\section*{How many electrons make up the threshold window of a floating-gate cell?}

\subsection*{Question}

I am working through the electrostatics of a NAND cell with feature size 50 nm. It stores one bit, so it has two levels, erased and programmed, and their threshold voltages lie 3 V apart. I want to know how many extra electrons sit on the floating gate in the programmed state.

My first attempt was to multiply the window by the \emph{total} capacitance of the floating gate, since the charge sits on the whole gate. The formula I was given contains the capacitance between floating gate and control gate alone. Why does the rest drop out? And what happens to the number if I shrink the cell to 40 nm or 30 nm but leave the dielectric between the two gates as thick as it was?

\subsection*{Answer}

The number of electrons is
\begin{equation}
N=\frac{C_{PP}\,\Delta V_T}{q},
\end{equation}
where $C_{PP}$ is the interpoly capacitance (floating gate to control gate), $\Delta V_T>0$ is the programmed threshold minus the erased one, and $q>0$ is the elementary charge. If the electrodes shrink in proportion to the feature size $F$, while the interpoly thickness $t$, its permittivity and the window stay fixed, then $N\propto F^2$ for a film with a uniform field across it.

The rest of the capacitance drops out because a threshold voltage is read at a fixed state of the channel. Both thresholds are reached at the same floating-gate potential, so the faces of the floating gate that look at the silicon carry the same charge both times. The added electrons are balanced on the control gate. Here are two derivations, one from a charge balance and one from Green's theorem.

\subsection*{Route 1: charge balance at threshold}

\textbf{The balance.} Let $V_G$ be the control-gate voltage, $V_F$ the floating-gate potential and $Q$ the net charge on the floating gate. Source, drain, body and neighbouring conductors are held at the same potentials in both readings. The charge on the floating gate is the sum of the charges on its faces:
\begin{equation}
Q=C_{PP}(V_F-V_G)+Q_X(V_F)+Q_0 .
\end{equation}
The first term belongs to the faces opposite the control gate. The function $Q_X(V_F)$ belongs to all other faces. It may be nonlinear, because the silicon below can be depleted or inverted. The constant $Q_0$ collects the effects of fixed dielectric charge and of work-function differences.

\textbf{The threshold condition.} Threshold is defined by a chosen channel current. The control gate acts on the channel through $V_F$, so this current is reached at one value $V_F=V_F^*$, whatever $Q$ is. Setting $V_F=V_F^*$ and $V_G=V_T$ in the balance and solving for $V_T$ gives
\begin{equation}
V_T(Q)=V_F^*+\frac{Q_X(V_F^*)+Q_0-Q}{C_{PP}} .
\end{equation}

\textbf{The difference.} Programming adds $N$ electrons, so $Q$ changes by $-qN$. The terms $V_F^*$, $Q_X(V_F^*)$ and $Q_0$ are the same before and after. Subtraction leaves
\begin{equation}
\Delta V_T=-\frac{\Delta Q}{C_{PP}}=\frac{qN}{C_{PP}},
\end{equation}
which is the stated result.

\textbf{Where the total capacitance went.} Take the linear case $Q_X=C_XV_F$ and define $C_{\rm tot}=C_{PP}+C_X$. At \emph{fixed} control-gate voltage the balance gives
\begin{equation}
\Delta V_F=-\frac{qN}{C_{\rm tot}} .
\end{equation}
So the total capacitance does set the drop of the floating-gate potential. To return to threshold, the control gate has to undo this drop. It moves the floating gate by the fraction $\alpha=C_{PP}/C_{\rm tot}$ of its own change, hence
\begin{equation}
\Delta V_T=\frac{1}{\alpha}\,\frac{qN}{C_{\rm tot}}=\frac{qN}{C_{PP}} .
\end{equation}
Your first attempt used the total capacitance with the control-gate shift, and so overcounts by the factor $1/\alpha$.

\textbf{The size dependence.} Let the floating gate be a box with a top of area $F\times F$. The control gate covers the top and two side walls, each of length $F$ and height $\eta F$. The facing area is
\begin{equation}
A=(1+2\eta)F^2 .
\end{equation}
With a uniform field $(V_F-V_G)/t$ across the film at each flat face, Gauss's law gives the surface charge density $\varepsilon(V_F-V_G)/t$, where $\varepsilon=\varepsilon_r\varepsilon_0$. Summing over the three faces and leaving out extra charge at the edges,
\begin{equation}
C_{PP}=\frac{\varepsilon A}{t},\qquad
N=\frac{\varepsilon(1+2\eta)\,\Delta V_T}{q\,t}\,F^2 .
\end{equation}
Geometrical similarity means constant $\eta$. At constant $\varepsilon$, $t$ and $\Delta V_T$ the prefactor is then constant, and $N$ falls as the square of $F$.

\subsection*{Route 2: Green's theorem for the difference of two fields}

This route uses no capacitor network. It compares the electrostatic potentials in the dielectric at the two thresholds.

\textbf{The difference field.} Let $\psi$ be the potential at the programmed threshold minus the potential at the erased threshold. Fixed charge in the dielectric is the same in both states and cancels, so
\begin{equation}
\nabla\cdot(\varepsilon\nabla\psi)=0
\end{equation}
throughout the dielectric, where $\varepsilon$ may depend on position. The boundary values are $\psi=\Delta V_T$ on the control gate and $\psi=0$ on the floating gate, on the silicon surface and on all other conductors. The silicon surface has $\psi=0$ because the channel is in the same state at both thresholds.

\textbf{The auxiliary field.} Let $w$ be a dimensionless function that obeys the same equation, with $w=1$ on the floating gate and $w=0$ on the control gate, the silicon surface and all other conductors. Let $\mathbf n$ be the normal that points out of the dielectric. With this direction the charge on a conductor is the integral of $+\varepsilon\,\partial_n$ of the potential over its surface. The field $w$ therefore defines the interpoly capacitance as
\begin{equation}
C_{PP}=-\int_{\rm CG}\varepsilon\,\partial_n w\,dS ,
\end{equation}
the magnitude of the charge induced on the control gate per volt on the floating gate.

\textbf{The theorem.} Since both fields obey the same equation,
\begin{equation}
\nabla\cdot\left[\varepsilon\,(w\nabla\psi-\psi\nabla w)\right]=0 ,
\end{equation}
because the two products $\varepsilon\nabla w\cdot\nabla\psi$ cancel. Integrate over the dielectric and apply the divergence theorem. Any outer surface that is not a conductor is taken to have zero normal flux for both fields. Then
\begin{equation}
\oint\varepsilon\,(w\,\partial_n\psi-\psi\,\partial_n w)\,dS=0 .
\end{equation}
In the first term $w$ selects the floating gate, where the integral is the change of its charge, $-qN$. In the second term $\psi$ selects the control gate, where it has the constant value $\Delta V_T$. What remains is
\begin{equation}
-qN+C_{PP}\,\Delta V_T=0 ,
\end{equation}
the same result, now for electrodes of any shape.

\textbf{The size dependence.} Let $C_{PP}(F,t)$ depend on the two lengths $F$ and $t$. Enlarge the whole geometry by a factor $\lambda$, carrying the permittivity along. The function $w(\mathbf r/\lambda)$ solves the enlarged problem. Its normal derivative is smaller by $\lambda$ and the surfaces are larger by $\lambda^2$, so
\begin{equation}
C_{PP}(\lambda F,\lambda t)=\lambda\,C_{PP}(F,t) .
\end{equation}
Replacing $t$ by $t/\lambda$ gives $C_{PP}(\lambda F,t)=\lambda\,C_{PP}(F,t/\lambda)$. If the capacitance at fixed $F$ is inversely proportional to the film thickness, the right-hand side contributes another factor $\lambda$:
\begin{equation}
C_{PP}(\lambda F,t)=\lambda^2\,C_{PP}(F,t) .
\end{equation}
With $N=C_{PP}\Delta V_T/q$ at fixed window, this is again $N\propto F^2$.

\subsection*{Numbers for your cell}

Take a model cell with an assumed interpoly thickness $t$ = 12 nm, an assumed relative permittivity $\varepsilon_r$ = 3.9 and an assumed side-wall ratio $\eta$ = 1. At $F$ = 50 nm the interpoly capacitance is 21.6 aF, and the window of 3 V corresponds to
\begin{equation}
N=404
\end{equation}
electrons. One electron shifts the threshold by $q/C_{PP}$ = 7.42 mV.

With an assumed coupling ratio $\alpha$ = 0.6, these electrons lower the floating-gate potential by 1.80 V at fixed control-gate voltage. The product of total capacitance and window would have given 674 electrons.

For the smaller cells, suppose that neighbouring floating gates are a distance $F$ apart and that the control gate reaches down between them. Two films of thickness $t$ then leave a width $F-2t$ for it, so the series requires $F>2t$. All three sizes meet this condition:

\begin{center}
\begin{tabular}{cccc}
$F$ (nm) & $F-2t$ (nm) & $N$ & $q/C_{PP}$ (mV) \\
\hline
50 & 26 & 404 & 7.42 \\
40 & 16 & 259 & 11.6 \\
30 & 6 & 145 & 20.6
\end{tabular}
\end{center}

The shift per electron grows as $F^{-2}$, since its product with $N$ is the fixed window.

The plot below shows the electron count $N$ for flat faces against the feature size, together with the product of total capacitance and window from your first attempt, divided by $q$. Held fixed are $t$ = 12 nm, $\varepsilon_r$ = 3.9, $\eta$ = 1, $\alpha$ = 0.6 and $\Delta V_T$ = 3 V. Both curves fall as $F^2$ when the cell shrinks, and the first attempt lies too high by the same factor $1/\alpha$ = 1.67 at every size.

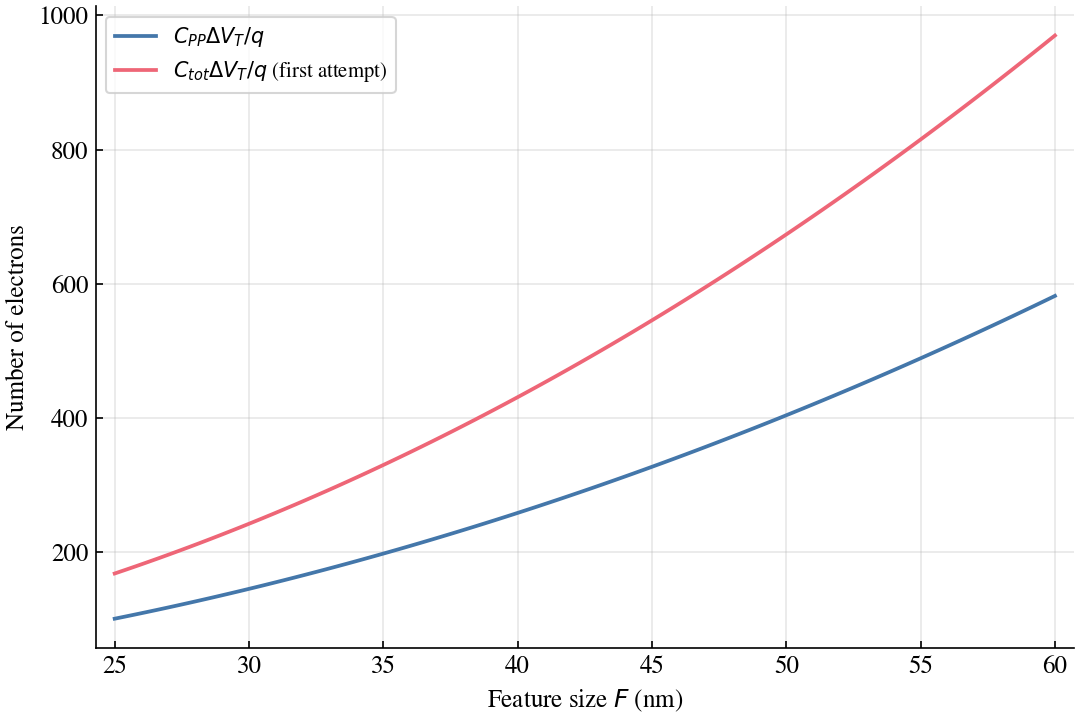

\subsection*{What each route assumes}

\textbf{Both routes} treat the two gates as equipotential conductors. Both readings use the same current criterion and the same potentials on source, drain, body and neighbouring conductors. Fixed charge in the dielectric does not change between them.

\textbf{Route 1} assumes that the charge on the floating gate splits into a part linear in $V_F-V_G$ and a part that depends on $V_F$ alone. It also assumes that the control gate influences the channel through $V_F$ alone. It does not need a linear response of the silicon. Its size law assumes flat faces, a uniform field across the film and no extra charge at the edges.

\textbf{Route 2} assumes a dielectric with a linear response, equal potentials along the silicon surface at the two thresholds, and zero flux through any open outer surface. It needs neither flat faces nor a uniform field for $N=C_{PP}\Delta V_T/q$. Its size law assumes that $C_{PP}$ depends on no length other than $F$ and $t$, and that it varies as $1/t$ at fixed $F$.

\textbf{What the last assumption does} can be seen on a rounded gate. Let the top of the floating gate be a half cylinder of radius $F/2$ and length $F$, with a concentric control gate at distance $t$. Let the field in the film be radial, with no flux through the film's side and end faces. Then $w$ is logarithmic in the radius $r$,
\begin{equation}
w=\frac{\ln\left[(F/2+t)/r\right]}{\ln(1+2t/F)},\qquad
C_{PP}=\frac{\pi\varepsilon F}{\ln(1+2t/F)} .
\end{equation}
The relation between $N$ and $\Delta V_T$ is unchanged, but the local exponent of the size law becomes
\begin{equation}
p=\frac{d\ln N}{d\ln F}=1+\frac{y}{(1+y)\ln(1+y)},\qquad y=\frac{2t}{F} .
\end{equation}
The difference $\ln(1+y)-y/(1+y)$ vanishes at $y=0$ and has the derivative $y/(1+y)^2>0$. Hence $1<p<2$ for every $y>0$, and $p\to2$ as $y\to0$. For $F$ = 50 nm and the film thickness assumed above, $p$ = 1.83. Shrinking this rounded cell from 50 nm to 30 nm leaves a fraction 0.400 of the electrons, against 0.360 for flat faces. So the count $N=C_{PP}\Delta V_T/q$ holds for both shapes, while the square law belongs to the film with a uniform field.